# Wafer temperature between heater and cold shroud: when the wafer lets light through

A wafer hangs between a flat heater and a cold shroud, and radiation sets its steady temperature. The opaque-wafer formula for this temperature gives a wrong heater setting when the wafer transmits heater light and the heater is gray. This page works through that mistake and mends it.

## Premises and symbols

- Heater, wafer and shroud are large parallel surfaces, so edge losses are left out. Radiation is the only heat transfer.
- The heater is opaque and gray, with emissivity $\varepsilon_h$ and temperature $T_h$.
- The shroud is black, with temperature $T_c$.
- The wafer has one temperature $T_w$. Its back faces the heater and its front faces the shroud. The emissivities of the two faces are $\varepsilon_b$ and $\varepsilon_f$.
- A fraction $\tau$ of the light that falls on either face leaves through the other face.
- All optical values are the same for every wavelength and direction. By Kirchhoff's law, each face then absorbs a fraction of the incident light equal to its emissivity.

Let $J$ be the radiation that leaves the heater surface, emitted and reflected together, and $G$ the radiation that falls on it. Both are fluxes divided by the Stefan–Boltzmann constant $\sigma$, so they have the unit K⁴.

**The case.** A Ge wafer is to be held at 700 K in front of a liquid-nitrogen shroud at 77 K. It is represented by a gray model wafer with the assumed values $\varepsilon_b=$ 0.3, $\varepsilon_f=$ 0.3 and $\tau=$ 0.4. The heater has the assumed emissivity $\varepsilon_h=$ 0.6. The results below belong to this model, not to Ge as a material. The question is which heater temperature is needed.

## Wrong attempt: do not use this answer

The wafer back absorbs the fraction $\varepsilon_b$ and reflects the rest. Adding its own emission gives

$$G=(1-\varepsilon_b)J+\varepsilon_b T_w^4. \tag{1}$$

The heater emits and reflects:

$$J=\varepsilon_h T_h^4+(1-\varepsilon_h)G. \tag{2}$$

In the steady state, the net gain at the wafer back equals the net loss at the front:

$$\varepsilon_b(J-T_w^4)=\varepsilon_f(T_w^4-T_c^4). \tag{3}$$

Equation (1) gives $J-T_w^4=(J-G)/\varepsilon_b$. Equation (2) gives $T_h^4-J=(1/\varepsilon_h-1)(J-G)$. Their sum is

$$T_h^4-T_w^4=\frac{J-G}{E},\qquad \frac1E=\frac1{\varepsilon_h}+\frac1{\varepsilon_b}-1.$$

By (1) and (3), $J-G=\varepsilon_f(T_w^4-T_c^4)$. Therefore

$$T_w^4=\frac{E\,T_h^4+\varepsilon_f T_c^4}{E+\varepsilon_f}. \tag{4}$$

Solved for the heater, this reads

$$T_h^4=T_w^4+\frac{\varepsilon_f}{E}\,(T_w^4-T_c^4).$$

With $E=$ 0.250, the attempt arrives at $T_h=$ 852.5 K. **This value is wrong for the transmitting wafer.**

## The symptom

Add up what happens to the light that falls on the wafer back. The attempt reflects a fraction 0.70 and absorbs 0.3. The wafer also transmits 0.4. The sum is 1.4, so more light is accounted for than arrives.

## The faulty line

The fault is in equation (1). "Reflects the rest" holds for $\tau=0$. For a transmitting wafer the reflectance of the back is $1-\varepsilon_b-\tau$, which is 0.30 here. Equation (1) sends the transmitted light back to the heater, where part of it is reflected and used again. It also leaves out the shroud radiation that reaches the heater through the wafer.

Equations (2) and (3) stand. Light that passes through the wafer deposits no heat in it, so $\tau$ does not appear in (3).

## Mended derivation

**Step 1: radiation falling on the heater.** It consists of reflected heater light, wafer emission and transmitted shroud radiation:

$$G=(1-\varepsilon_b-\tau)J+\varepsilon_b T_w^4+\tau T_c^4. \tag{5}$$

**Step 2: radiation the wafer needs.** Equation (3) gives

$$J=T_w^4+\frac{\varepsilon_f}{\varepsilon_b}(T_w^4-T_c^4).$$

At a given wafer temperature this $J$ does not depend on $\tau$. Subtracting $T_c^4$ gives

$$J-T_c^4=\left(1+\frac{\varepsilon_f}{\varepsilon_b}\right)(T_w^4-T_c^4). \tag{6}$$

**Step 3: net loss of the heater.** From (5),

$$J-G=\varepsilon_b(J-T_w^4)+\tau(J-T_c^4).$$

With (3) this becomes

$$J-G=\varepsilon_f(T_w^4-T_c^4)+\tau(J-T_c^4). \tag{7}$$

The first term is the heat that passes by way of the wafer. The second is the light that goes straight through to the shroud, less the shroud radiation that comes back the same way.

**Step 4: heater temperature.** Equation (2) still gives $T_h^4=J+(1/\varepsilon_h-1)(J-G)$. Inserting (6) and (7) yields

$$T_h^4=T_w^4+A\,(T_w^4-T_c^4),\qquad A=\frac{\varepsilon_f}{E}+\delta,$$

$$\delta=\left(\frac1{\varepsilon_h}-1\right)\tau\left(1+\frac{\varepsilon_f}{\varepsilon_b}\right).$$

Solved for the wafer, the mended result is

$$\boxed{T_w^4=\frac{T_h^4+A\,T_c^4}{1+A}} \tag{8}$$

The whole correction sits in $\delta$. For the model wafer, $\varepsilon_f/E=$ 1.20 and $\delta=$ 0.533, so $A=$ 1.73. The heater must be at $T_h=$ 900.0 K.

## Size of the error

| Quantity | Opaque formula (wrong here) | Mended |
|---|---|---|
| Heater temperature set for a wafer at 700 K | 852.5 K | 900.0 K |
| Wafer temperature reached with that heater, by (8) | 663.0 K | 700.0 K |
| Net heater flux $\sigma(J-G)$ for a wafer at 700 K | 0.408 W/cm² | 1.50 W/cm² |

The wrong formula sets the heater 47.5 K too low. A wafer meant to be at 700 K then settles 37.0 K too cold. The required heater flux is underestimated by a factor of 3.67, because the wrong budget has no light going straight to the shroud.

## A repair that does not work

It is tempting to keep (4) and replace each emissivity by $\varepsilon+\tau$. The reflectance is then right and the fractions add up to one, but transmitted light is now counted as absorbed.

For equal faces, $\varepsilon_b=\varepsilon_f=\varepsilon$, this repair gives

$$A'=1+\left(\frac1{\varepsilon_h}-1\right)(\varepsilon+\tau),$$

whereas the mended derivation gives

$$A=1+\left(\frac1{\varepsilon_h}-1\right)(\varepsilon+2\tau).$$

The repair supplies half of $\delta$. In our case it sets the heater to 877.2 K, still 22.8 K too low.

## Where the opaque formula holds

**Opaque wafer.** For $\tau=0$, $\delta$ vanishes and (8) becomes (4). This is the steady temperature of an opaque wafer under the premises above.

**Black heater.** For $\varepsilon_h=1$, $\delta$ vanishes for every $\tau$. A black heater reflects nothing, so it makes no difference to $J$ whether light returns from the wafer or passes through it. Then $E=\varepsilon_b$, and (4) gives the right wafer temperature even for a transmitting gray wafer. With equal faces and $T_c\to0$,

$$T_w=\frac{T_h}{2^{1/4}}.$$

The heater flux still contains the transmitted term in (7). The wafer temperature may therefore be taken from (4) in this limit, but the heater power may not be taken from the opaque budget unless $\tau=0$.

All the curves meet at $\varepsilon_h=1$, and they fan out above the opaque result as the heater emissivity falls, the more so the more light the wafer transmits. They show the heater temperature required by (8) against $\varepsilon_h$ for several values of $\tau$, with $T_w=$ 700 K, $T_c=$ 77 K, $\varepsilon_b=$ 0.3 and $\varepsilon_f=$ 0.3 held fixed. The gap between a curve and the one for $\tau=0$ is the error in the heater setting made by the opaque formula.

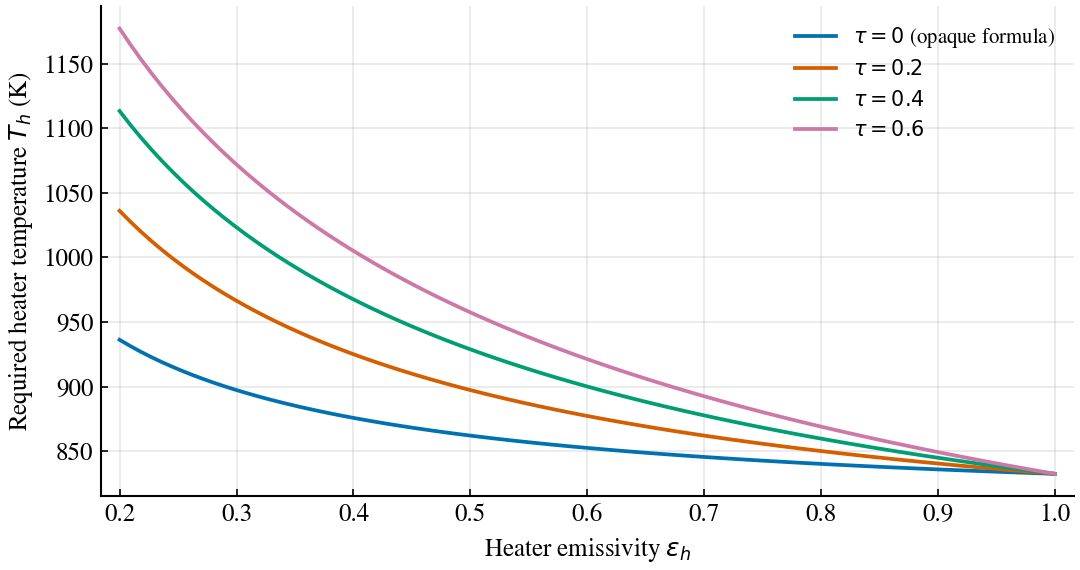

